Hi Leilani,

You asked whether the curve for your free-electron test was made with the normal speed of light or with the tenfold one we use for checking the non-relativistic limit. It's the normal one, so leave $c$ unscaled in your run. You can get its value from the plot itself.

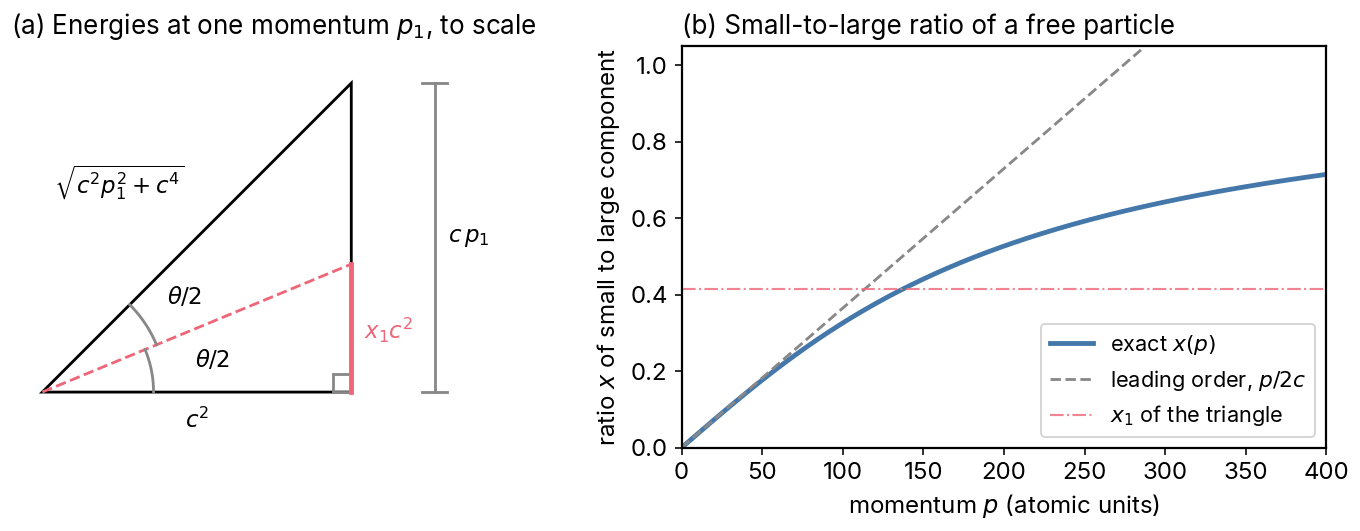

The blue curve is the exact Dirac result for a free electron of positive energy: $x$ is the size of the small component of its wave function divided by that of the large one. In the triangle, $x=\tan(\theta/2)$, while the full angle obeys $\tan\theta=cp_1/c^2=p_1/c$.

Now compare the two legs in (a), which is drawn to scale. They are equally long, so $p_1=c$. The red line in (b) carries the $x_1$ of this triangle across to the curve. Go straight down from where it meets the blue curve, and the momentum axis shows you $c$ in atomic units.

As a check that doesn't use the triangle's size, the double-angle formula turns any point of the curve into a value of $c$:

$$\frac{p}{c}=\frac{2x}{1-x^2}\quad\Rightarrow\quad c=\frac{p\,(1-x^2)}{2x}.$$

At the right edge I read $x\approx0.71$ at $p=400$, which gives $c\approx400\times0.496/1.42\approx140$. An error of 0.01 in $x$ shifts this by about 6, so it agrees with the crossing. With a tenfold $c$, the blue curve would only have reached about 0.14 there and would look almost straight.

One thing to watch if you reuse this for another particle: with a mass $m$, the triangle's legs become $cp$ and $mc^2$, so $\tan\theta=p/(mc)$. The curve then fixes only the product $mc$. We get $c$ alone because the electron mass is 1 in atomic units. A muon curve read the same way would seem to have a speed of light about 207 times too large.

Best,
Mateus